SODIUM FROM A THICK POLYMER WALL INTO A FINITE BATH: MARGIN COMMENTS

[At "wall, bath, partition"]
The wall fills x > 0 and the liquid touches it at x = 0. C(x,t) is the sodium concentration in the wall and c(t) that in the liquid, both in ions per volume. The premises are:
– a flat wall of area S, unbounded in x, with constant diffusivity D and C = C0 at t = 0;
– a well-mixed bath of constant volume V, free of sodium at t = 0;
– partition equilibrium at the surface, C(0,t) = K c(t), with constant K = Cwall/c;
– no source or sink of sodium other than the exchange between wall and bath.

[At "the vessel"]
The model stands for a polyvinylidene fluoride vessel holding hydrogen peroxide solution. Its geometry is S = 600 cm² and V = 1000 cm³, and the soak lasts t = 2.5 × 10⁶ s. The material parameters are assumed: C0 = 10¹⁶ cm⁻³, D = 10⁻¹⁰ cm²/s and K = 200. The wall thickness is assumed to be L = 2 mm. All results below belong to this model.

[At "the bath after the soak": WRONG ATTEMPT, its answer is false]
(1) The fresh liquid has c = 0, so the wall surface is at C(0,t) = 0.
(2) With that surface value, C = C0 erf(x/(2√(Dt))). The flux into the bath is D ∂C/∂x at x = 0, which is C0 √(D/(πt)).
(3) Integrating this flux from the start to the end of the soak gives V c = 2 S C0 √(Dt/π).
(4) Hence c = (2 S C0/V) √(Dt/π) = 1.07 × 10¹⁴ cm⁻³. (Wrong.)

[At line 4: the symptom]
Multiply the answer by K to get the wall concentration in equilibrium with such a bath. It is 2.14 C0, more than the wall held at the start.

Diffusion forbids this. Suppose K c were rising through a new record above C0. By the maximum principle for the diffusion equation, the highest concentration in the wall would then sit at its surface. There ∂C/∂x ≤ 0, so the bath would not be gaining sodium, which contradicts the rise. Therefore c cannot exceed C0/K, here 5.00 × 10¹³ cm⁻³.

[At line 3: the faulty line]
Line 1 holds at t = 0. Line 3 uses it for the whole soak, although the sodium counted there raises c and with it the surface value K c. The square-root law has been extrapolated into the time when the bath is saturating.

[At "sodium balance": the mended derivation begins]
Since x points into the wall, a concentration that rises with x drives sodium towards the bath. The balance therefore carries a plus sign:

V dc/dt = S D ∂C/∂x at x = 0.

[At "taking the Laplace transform"]
Let a hat mark the transform in t, with variable s. The diffusion equation ∂C/∂t = D ∂²C/∂x² becomes s Ĉ − C0 = D ∂²Ĉ/∂x². Its solution that stays bounded deep in the wall is

Ĉ = C0/s + (K ĉ − C0/s) exp(−x√(s/D)).

The prefactor of the exponential has been set by Ĉ(0) = K ĉ. The balance, with c(0) = 0, now reads

V s ĉ = S √(D s) (C0/s − K ĉ).

Collect ĉ and define a = K S √D / V. Then

ĉ = (C0/K) · a/[s(√s + a)].

The unit of a is that of 1/√t, so a√t is a pure number.

[At "from tables one finds"]
The inversion needs no table of unusual transforms. First split the fraction:

a/[s(√s + a)] = 1/s − 1/[√s(√s + a)].

Then multiply the last term above and below by √s − a:

1/[√s(√s + a)] = 1/(s − a²) − a/[√s(s − a²)], for s > a².

The first part is the transform of exp(a²t). The second is a product of transforms, hence a convolution of exp(a²t) with a/√(πt):

exp(a²t) ∫₀ᵗ a exp(−a²τ)/√(πτ) dτ = exp(a²t) erf(a√t),

where the substitution y = a√τ turns the integral into the error function. The difference of the two parts is

E(t) = exp(a²t) erfc(a√t),

and the bath concentration follows:

c(t) = (C0/K) [1 − exp(a²t) erfc(a√t)].

[At "the profile in the wall"]
The matching wall concentration is

C(x,t) = C0 {1 − exp(ax/√D + a²t) erfc[x/(2√(Dt)) + a√t]}.

At x = 0 it equals K c(t). For t → 0 at fixed x > 0 the erfc term vanishes and C = C0. Differentiation confirms the diffusion equation and gives the rate

dc/dt = (S C0 √D/V) [1/√(πt) − a E(t)].

The wrong attempt kept the first term in the bracket and lost the second. Because E(t) > 0, the loss makes its answer too high at every t > 0.

[At "thick"]
At depth L and at the end of the soak, this profile lies below C0 by the fraction 2.9 × 10⁻¹⁹. That small shortfall is the sense in which the model wall counts as thick.

[At "initially, the square-root law"]
Put z = a√t and expand for small z:

1 − exp(z²) erfc(z) = 2z/√π − z² + …

The first term gives c = (2 S C0/V) √(Dt/π). K has cancelled between C0/K and a. Data that follow this first term therefore fix the product C0√D, given S and V, but do not fix the value of K or of the saturation level C0/K.

The second term gives the onset of the error. To first order in z, the square-root law is too high by the fraction (√π/2) a√t. From the full formula, the excess is 10 % at t = 8590 s in the model vessel.

[At "the result looked reasonable"]
The symptom at line 4 appears when 2a√t/√π > 1, that is, for t > π/(4a²) = 5.45 × 10⁵ s. Before that time the extrapolated value lies below C0/K and passes the equilibrium check, though it is already too high. The safer check is to compute a√t before choosing the formula.

The bath concentration c is plotted against the soak time t on logarithmic axes, with S = 600 cm², V = 1000 cm³, C0 = 10¹⁶ cm⁻³, D = 10⁻¹⁰ cm²/s and K = 200 held fixed. The two curves nearly coincide at the left edge and separate well before the square-root law crosses the saturation level at t = π/(4a²). The full formula bends over and stays below that level.

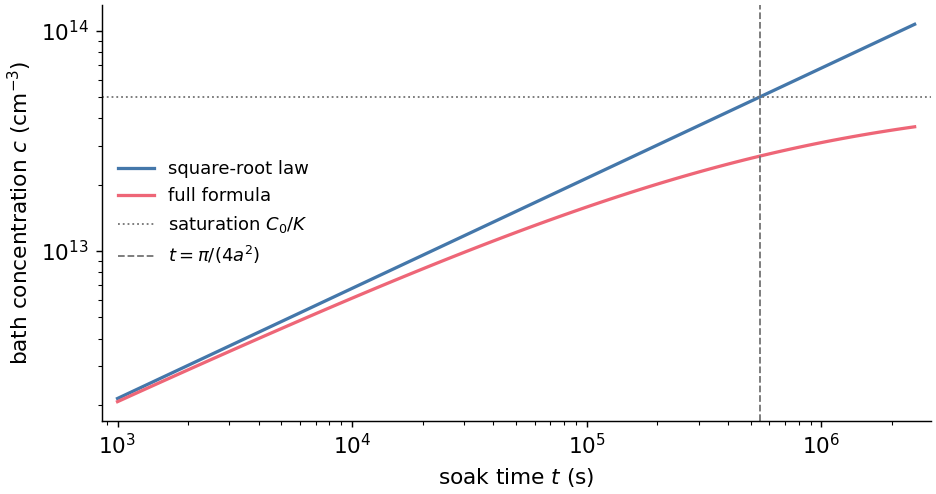

[At "the bath after the soak": the mended answer]
For the model vessel a√t = 1.90. The results at the end of the soak are:

Square-root law (wrong): 1.07 × 10¹⁴ cm⁻³
Full formula: 3.67 × 10¹³ cm⁻³
Saturation level C0/K: 5.00 × 10¹³ cm⁻³

The bath has reached 73.3 % of saturation. The slip overstates its sodium concentration by 7.04 × 10¹³ cm⁻³, a factor of 2.92.

[At "check by counting"]
The sodium missing from the wall must be in the bath:

V c = S ∫₀^∞ (C0 − C) dx.

With ξ = x/(2√(Dt)) and z = a√t, the right-hand side is

2 S C0 √(Dt) ∫₀^∞ exp(2zξ + z²) erfc(ξ + z) dξ.

Integration by parts gives [1 − exp(z²) erfc(z)]/(2z) for the integral. Dividing by V and inserting z = K S √(Dt)/V returns the full formula for c.